\textbf{Student.} A spin-polarized current is supposed to reverse a magnetic layer in a time set by a logarithm, at a cost in charge set by the number of Bohr magnetons in the layer. I want to see where both come from, starting from premises I can attack.

\textbf{Lecturer.} Here they are.
\begin{itemize}
\item The layer of volume $V$ and magnetization $M_s$ is a macrospin: its moment is $M_sV\mathbf m$ with $|\mathbf m|=1$. The polar angle $\theta$ is measured from the easy axis $\hat{\mathbf z}$, and $\varphi$ is the azimuth.
\item The energy is axially symmetric, $E=-\tfrac12\mu_0M_sH_kV\cos^2\theta$, with $H_k>0$ and no applied field.
\item The motion obeys the Landau--Lifshitz--Gilbert equation with damping $\alpha>0$. The $g$-factor is 2 for the layer and for the carriers, so $\gamma=2\mu_B/\hbar>0$.
\item A constant current $I>0$ starts at $t=0$. Each electron offers the layer a moment $\eta\mu_B$ along $\mathbf p=-\hat{\mathbf z}$, with constant $\eta$, and the part transverse to $\mathbf m$ is absorbed. There is no other current-induced torque.
\item The layer starts at an angle $\theta_0$ with $0<\theta_0<\pi/2$. Thermal agitation during the pulse is left out.
\end{itemize}

\textbf{Student.} Why may you count moment? The conserved quantity is angular momentum.

\textbf{Lecturer.} With the same $g$ for carriers and layer, the two are proportional with the same factor, so the balance can be written in either. With $e>0$ the elementary charge, $I/e$ electrons arrive per unit time, and
\begin{equation}
M_sV\left.\frac{d\mathbf m}{dt}\right|_{\rm spin}=\eta\mu_B\frac{I}{e}\left[\mathbf p-(\mathbf p\cdot\mathbf m)\mathbf m\right].
\end{equation}
The bracket equals $\mathbf m\times(\mathbf p\times\mathbf m)$. Dividing by $M_sV$ leaves a rate
\begin{equation}
\omega_s=\frac{\eta I}{eN_s},\qquad N_s=\frac{M_sV}{\mu_B}.
\label{eq:rate}
\end{equation}
The effective field is $-(\mu_0M_sV)^{-1}\,\partial E/\partial\mathbf m=H_k\cos\theta\,\hat{\mathbf z}$. With $\omega_k=\gamma\mu_0H_k$ the equation of motion is
\begin{equation}
\frac{d\mathbf m}{dt}=-\omega_k\cos\theta\,\mathbf m\times\hat{\mathbf z}+\alpha\,\mathbf m\times\frac{d\mathbf m}{dt}+\omega_s\,\mathbf m\times(\mathbf p\times\mathbf m).
\label{eq:llg}
\end{equation}

\textbf{Student.} That is a vector equation, and the moment precesses. How can one angle be enough?

\textbf{Lecturer.} Project it and see. The unit vectors satisfy $\mathbf m\times\hat{\boldsymbol\theta}=\hat{\boldsymbol\varphi}$ and $\mathbf m\times\hat{\boldsymbol\varphi}=-\hat{\boldsymbol\theta}$, while $\hat{\mathbf z}=\cos\theta\,\mathbf m-\sin\theta\,\hat{\boldsymbol\theta}$ and $d\mathbf m/dt=\dot\theta\,\hat{\boldsymbol\theta}+\sin\theta\,\dot\varphi\,\hat{\boldsymbol\varphi}$. Hence $\mathbf m\times\hat{\mathbf z}=-\sin\theta\,\hat{\boldsymbol\varphi}$, and the spin-torque term is $+\omega_s\sin\theta\,\hat{\boldsymbol\theta}$. The two components of \eqref{eq:llg} read
\begin{align}
\dot\theta&=-\alpha\sin\theta\,\dot\varphi+\omega_s\sin\theta,\\
\sin\theta\,\dot\varphi&=\omega_k\sin\theta\cos\theta+\alpha\dot\theta.
\end{align}
Insert the second into the first and collect $\dot\theta$:
\begin{equation}
(1+\alpha^2)\,\dot\theta=\sin\theta\,(\omega_s-\alpha\omega_k\cos\theta).
\end{equation}
Now define
\begin{equation}
\tau_D=\frac{1+\alpha^2}{\alpha\gamma\mu_0H_k},\qquad i=\frac{\omega_s}{\alpha\omega_k},
\end{equation}
and the result is
\begin{equation}
\frac{d\theta}{d(t/\tau_D)}=\sin\theta\,(i-\cos\theta).
\label{eq:theta}
\end{equation}
The azimuth has dropped out because the energy does not depend on it and $\mathbf p$ lies along the symmetry axis. It still turns, at the rate $\dot\varphi=\omega_k(\cos\theta+\alpha^2 i)/(1+\alpha^2)$.

\textbf{Student.} And the critical current?

\textbf{Lecturer.} Near the axis, $\sin\theta\approx\theta$ and $\cos\theta\approx1$, so
\begin{equation}
\frac{d\theta}{dt}=\frac{i-1}{\tau_D}\,\theta,\qquad \theta(t)=\theta_0\,e^{(i-1)t/\tau_D}.
\label{eq:lin}
\end{equation}
A small angle grows if $i>1$ and shrinks if $i<1$. By \eqref{eq:rate}, $i$ is proportional to $I$, so $i=I/I_{c0}$ with
\begin{equation}
I_{c0}=\frac{eN_s}{\eta}\,\alpha\gamma\mu_0H_k.
\label{eq:ic}
\end{equation}
From here on, $i>1$.

\textbf{Student.} When do you call the layer switched? It should end at $\theta=\pi$.

\textbf{Lecturer.} I take the time to reach the equator, $\theta=\pi/2$. Set $i=0$ in \eqref{eq:theta}, which means the current is off: the right side becomes $-\sin\theta\cos\theta$, which is positive for $\pi/2<\theta<\pi$. Once past the equator, the layer relaxes to $\theta=\pi$ without current. Extending \eqref{eq:lin} to $\pi/2$ gives the estimate
\begin{equation}
t_{\rm sw}\approx\frac{\tau_D}{i-1}\ln\frac{\pi}{2\theta_0}.
\label{eq:tsw}
\end{equation}

\textbf{Student.} I object. You derived the exponential for small angles and then used it at ninety degrees.

\textbf{Lecturer.} A fair objection, so let us integrate \eqref{eq:theta} without that shortcut. With $u=\cos\theta$ and $u_0=\cos\theta_0$, the time $t_{1/2}$ to the equator is
\begin{equation}
\frac{t_{1/2}}{\tau_D}=\int_{\theta_0}^{\pi/2}\frac{d\theta}{\sin\theta\,(i-\cos\theta)}=\int_0^{u_0}\frac{du}{(1-u^2)(i-u)}.
\end{equation}
Partial fractions give
\begin{equation}
\frac{1}{(1-u^2)(i-u)}=\frac{1}{2(i-1)(1-u)}+\frac{1}{2(i+1)(1+u)}-\frac{1}{(i^2-1)(i-u)},
\end{equation}
and term-by-term integration yields
\begin{equation}
\frac{t_{1/2}}{\tau_D}=-\frac{\ln(1-u_0)}{2(i-1)}+\frac{\ln(1+u_0)}{2(i+1)}+\frac{\ln(1-u_0/i)}{i^2-1}.
\label{eq:full}
\end{equation}
For $\theta_0\to0$ at fixed $i$, use $1-u_0\to\theta_0^2/2$ in the first term and $u_0\to1$ in the others. After multiplication by $i-1$,
\begin{equation}
(i-1)\frac{t_{1/2}}{\tau_D}\to\ln\frac{2}{\theta_0}-\frac{1}{i+1}\ln\frac{2i}{i-1}.
\label{eq:small}
\end{equation}
The estimate \eqref{eq:tsw} has $\ln(\pi/2\theta_0)$ in the same place. Both contain $\ln(1/\theta_0)$ with coefficient one and differ by a term that stays finite, so their ratio tends to one as $\theta_0\to0$ at fixed $i>1$. That is the sense of the sign $\approx$.

\textbf{Student.} So if $\theta_0=0$, it never switches?

\textbf{Lecturer.} In this model, yes: $\sin\theta=0$ removes the torque, and the logarithm diverges. A start must be supplied, and thermal equilibrium before the pulse can supply it. Let
\begin{equation}
\Delta=\frac{\mu_0M_sH_kV}{2k_BT}.
\end{equation}
The Boltzmann weight in the well around $\theta=0$ is $\sin\theta\,e^{-\Delta\sin^2\theta}$, which for $\Delta\gg1$ becomes $\theta\,e^{-\Delta\theta^2}$. Then
\begin{equation}
\langle\theta^2\rangle=\frac{\int_0^\infty\theta^3e^{-\Delta\theta^2}d\theta}{\int_0^\infty\theta\,e^{-\Delta\theta^2}d\theta}=\frac1\Delta .
\end{equation}
I choose the root-mean-square angle $\theta_0=\Delta^{-1/2}$ as a representative start.

\textbf{Student.} Now the charge. A larger current is faster, but surely it costs more?

\textbf{Lecturer.} Look first at the charge carried by the current in excess of $I_{c0}$. Since $I-I_{c0}=(i-1)I_{c0}$, the factor $i-1$ cancels against the one in \eqref{eq:tsw}:
\begin{equation}
(I-I_{c0})\,t_{\rm sw}\approx I_{c0}\tau_D\ln\frac{\pi}{2\theta_0}=\frac{eN_s}{\eta}(1+\alpha^2)\ln\frac{\pi}{2\theta_0}.
\label{eq:charge}
\end{equation}
The anisotropy field has cancelled between \eqref{eq:ic} and $\tau_D$. For $\alpha^2\ll1$ the prefactor reduces to $eN_s/\eta$. Within the estimate, doubling the excess current halves the time and leaves the excess charge unchanged.

\textbf{Student.} But the driver delivers the total charge. Does that have a lower limit?

\textbf{Lecturer.} It does, and we can get it from the full integral. Write $q_0=I_{c0}\tau_D=(1+\alpha^2)eN_s/\eta$. Then
\begin{equation}
I\,t_{1/2}=q_0\int_{\theta_0}^{\pi/2}\frac{d\theta}{\sin\theta\,(1-\cos\theta/i)}>q_0\int_{\theta_0}^{\pi/2}\frac{d\theta}{\sin\theta}=q_0\ln\cot\frac{\theta_0}{2}.
\label{eq:floor}
\end{equation}
The inequality holds because $0<\cos\theta/i<1$ between $\theta_0$ and the equator. The left side falls as $i$ grows and approaches the bound for $i\to\infty$. So, for a given start, a larger constant current lowers the total charge, down to this limit.

\textbf{Student.} Your estimate gives another limit. Its total charge is \eqref{eq:charge} times $i/(i-1)$, which tends to $q_0\ln(\pi/2\theta_0)$.

\textbf{Lecturer.} Correct. For small $\theta_0$ the bound \eqref{eq:floor} is $q_0\ln(2/\theta_0)$, larger by $q_0\ln(4/\pi)$. That offset is the price of the small-angle law at large angles, and the leading logarithm is the same. For a strict lower limit, use \eqref{eq:floor}.

\textbf{Student.} Then a low-moment layer wins on everything: small $N_s$, small current, small charge.

\textbf{Lecturer.} Not if you also fix the thermal barrier. Rewrite it as $\Delta=N_s\mu_B\mu_0H_k/(2k_BT)$. At fixed $\Delta$ and $T$, a smaller $N_s$ requires a larger $H_k$. Substitution into \eqref{eq:ic}, with $\gamma=2\mu_B/\hbar$, gives
\begin{equation}
I_{c0}=\frac{4e\alpha\,\Delta k_BT}{\hbar\eta},\qquad q_0=\frac{(1+\alpha^2)e}{\eta}\,\frac{2\Delta k_BT}{\mu_B\mu_0H_k}.
\label{eq:barrier}
\end{equation}
At equal $\alpha$, $\eta$, $\Delta$ and $T$, the critical current does not change. The charge falls as $1/H_k$, because $\tau_D$ does.

\textbf{Student.} Put numbers to it for a low-moment Mn$_3$Ga free layer.

\textbf{Lecturer.} I will use a model layer in that role, so the results belong to the model. The assumed parameters are a disk of diameter 15 nm and thickness 3 nm, $M_s=$ 150000 A/m, $\mu_0H_k=$ 5 T, $\alpha=$ 0.01 and $\eta=$ 0.5. The temperature is 300 K, and the drive is $i=$ 3.

The disk holds $N_s=$ 8575 Bohr magnetons. Its barrier is $\Delta=$ 48.0, so $\theta_0=$ 0.144 rad. The time scale is $\tau_D=$ 114 ps and the critical current is $I_{c0}=$ 24.2 $\mu$A, so the applied current is 72.5 $\mu$A.

\begin{center}
\begin{tabular}{lc}
Quantity & Value\\
\hline
Switching time, estimate \eqref{eq:tsw} & 136 ps\\
Time to the equator, full integral \eqref{eq:full} & 134 ps\\
Excess charge, estimate \eqref{eq:charge} & 6.56 fC\\
Total charge to the equator, $I\,t_{1/2}$ & 9.71 fC\\
Lower limit of total charge \eqref{eq:floor} & 7.22 fC
\end{tabular}
\end{center}

\textbf{Student.} The excess charge lies below the lower limit. Is that a contradiction?

\textbf{Lecturer.} No. The limit applies to the total charge, and the total in the table lies above it. At this drive the total is 1.34 times the limit, so a stronger constant current from the same start could save at most the fraction 0.256 of the charge.

The drive $i$ is varied in the plot, while the model layer and its start $\theta_0=$ 0.144 rad stay fixed. The total charge to the equator falls steeply at weak drive and then flattens toward the lower limit \eqref{eq:floor}. The small-angle estimate starts above the full result, crosses it, and at strong drive drops below the limit.

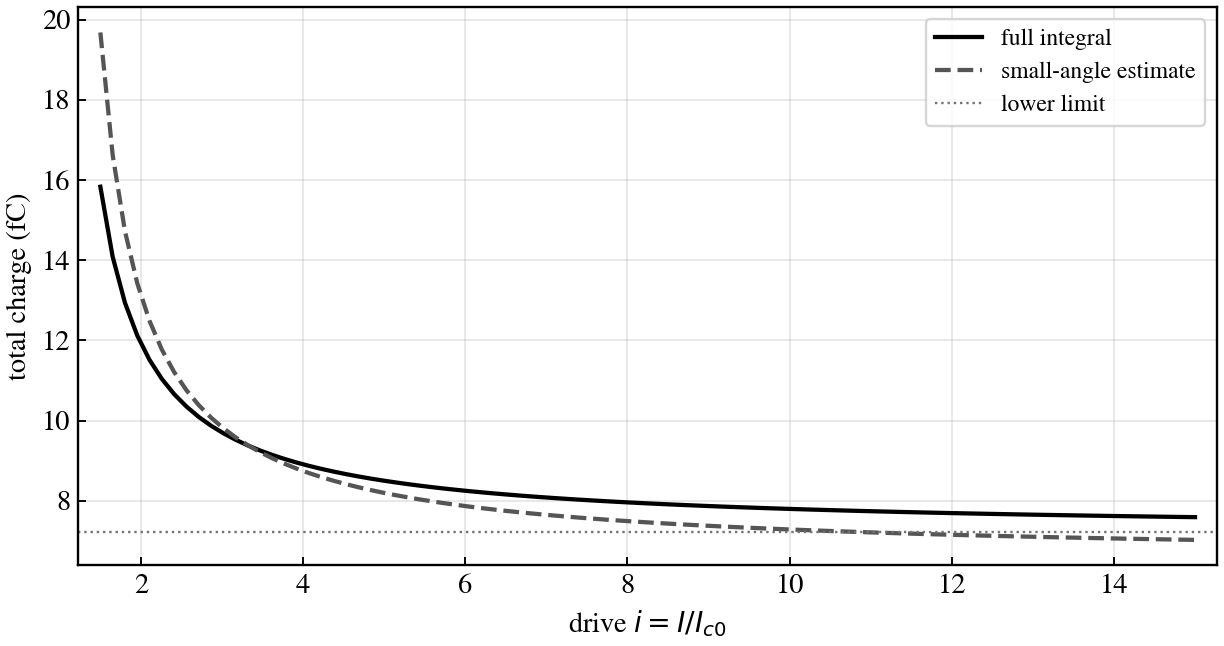

